# Which target pair for which overlay?

Two gratings of period 600 nm lie one above the other. Their sideways misalignment is the overlay $d$. Light reflected from them gives a signal that is zero at perfect alignment and changes sign with $d$, but its strength is unknown.

To remove that unknown, two targets are made with added shifts $+D$ and $-D$. Their signals are $S_+$ and $S_-$, and the overlay is calculated from

$$d_{\text{returned}}=D\,\frac{S_++S_-}{S_+-S_-}.$$

This formula treats the signal as a straight line. The curves below show what it returns when the signal is really a sine, $\sin(Kd)$ with $K=2\pi/(600\ \text{nm})$.

**Your task.** Cover the legend in panel (a).

1. The three curves belong to $D=20$, 35 and 50 nm. Which is which?
2. The two crosses come from solving Maxwell's equations for a model stack of resist lines over silicon lines. They have different values of $D$, both from the same list. Which two?
3. Choose the pair with the smallest error for an overlay near 10 nm, near 38 nm and near 55 nm.

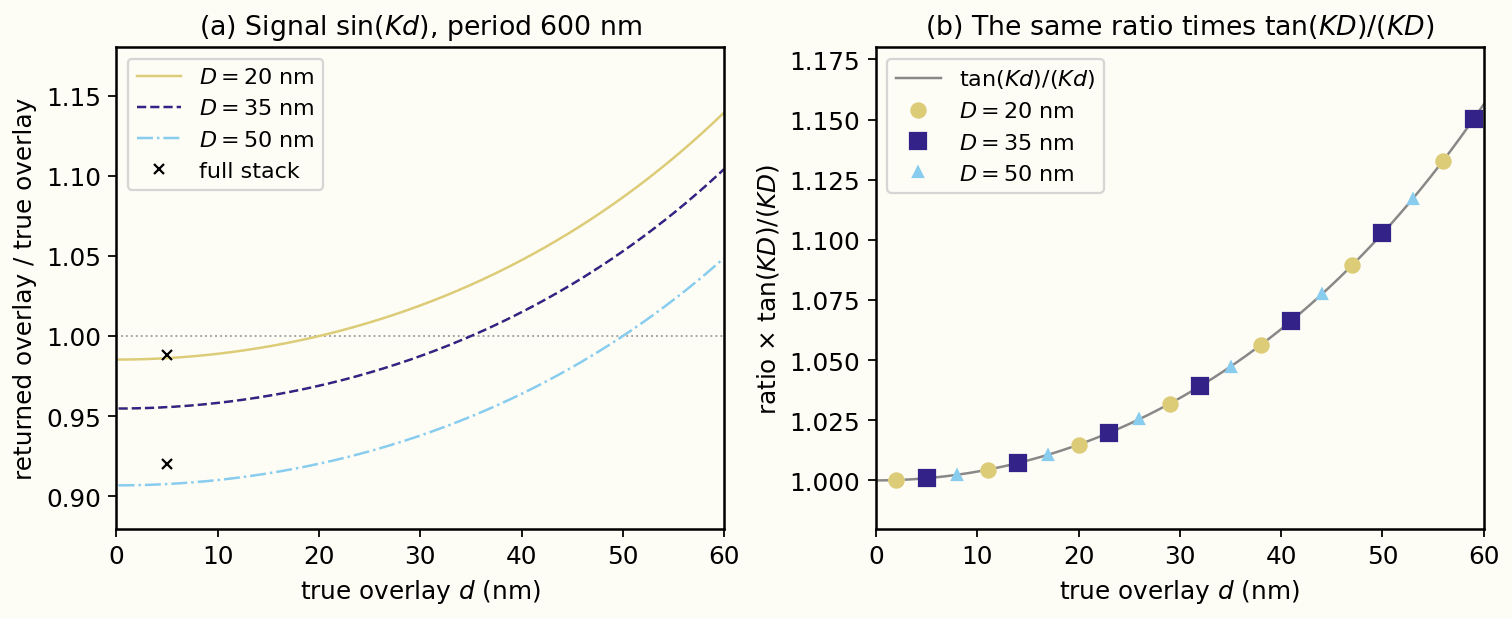

## Line of reasoning

**1. The curves.** Follow each curve to the dotted line, where the returned overlay is correct. There the true overlay equals $D$. The reason is simple: at $d=D$, the target shifted by $-D$ is perfectly aligned, so $S_-=0$. The fraction becomes $S_+/S_+=1$, and the formula returns exactly $D$. The solid curve therefore has the smallest $D$ and the dash-dotted curve the largest.

This crossing does not depend on the sine. Any signal that vanishes at perfect alignment gives it, provided $S_+$ is not zero too.

**2. The crosses.** For a sine signal, the ratio in panel (a) is

$$\frac{d_{\text{returned}}}{d}=\frac{\tan(Kd)/(Kd)}{\tan(KD)/(KD)}.$$

The numerator contains only the overlay and the denominator only the design. Panel (b) shows this separation: multiplying each ratio by its own constant puts all three sets of points on one curve. Changing $D$ rescales the curve in (a) without changing how it depends on $d$.

Since $\tan x/x\approx1+x^2/3$ for small $x$, the relative error is roughly

$$\frac{d_{\text{returned}}}{d}-1\approx\frac{K^2}{3}\,(d^2-D^2).$$

Both crosses are at $d=5$ nm. They lie about 0.012 and 0.08 below the dotted line, a ratio of nearly 7. Compare the possible pairs:

| Pair of $D$ (nm) | Expected ratio of errors |
|---|---|
| 20 and 35 | $1200/375=3.2$ |
| 35 and 50 | $2475/1200=2.1$ |
| 20 and 50 | $2475/375=6.6$ |

Only the last pair fits, with the upper cross at 20 nm. The crosses need not lie exactly on the curves, because the model stack's signal also contains weaker, faster sine terms.

**3. The choice.** At each overlay, look for the curve nearest the dotted line, whether above or below it.

- **Near 10 nm, choose $D=20$ nm.** All three pairs return too little, but this one loses least.
- **Near 38 nm, choose $D=35$ nm.** The solid curve is already well above the line, while the dash-dotted one is still below it.
- **Near 55 nm, choose $D=50$ nm.** All three now return too much, and the largest shift gives the smallest excess.

The best choice changes where two curves are equally far from the dotted line on opposite sides. Setting their approximate errors equal and opposite gives

$$d^2=\frac{D_1^2+D_2^2}{2}.$$

For 20 and 35 nm, this is $d=\sqrt{812.5}\approx28.5$ nm. Find the second changeover by eye, between the dashed and dash-dotted curves, then test your reading with the same formula.

A good pair therefore has $D$ close to the overlay you expect to measure. Making $D$ as small as possible keeps the added shifts in the straight part of the sine, but it cannot keep a large $d$ there. When $d$ and $D$ are similar, the curvature affects both in nearly the same proportion, and the division cancels most of it.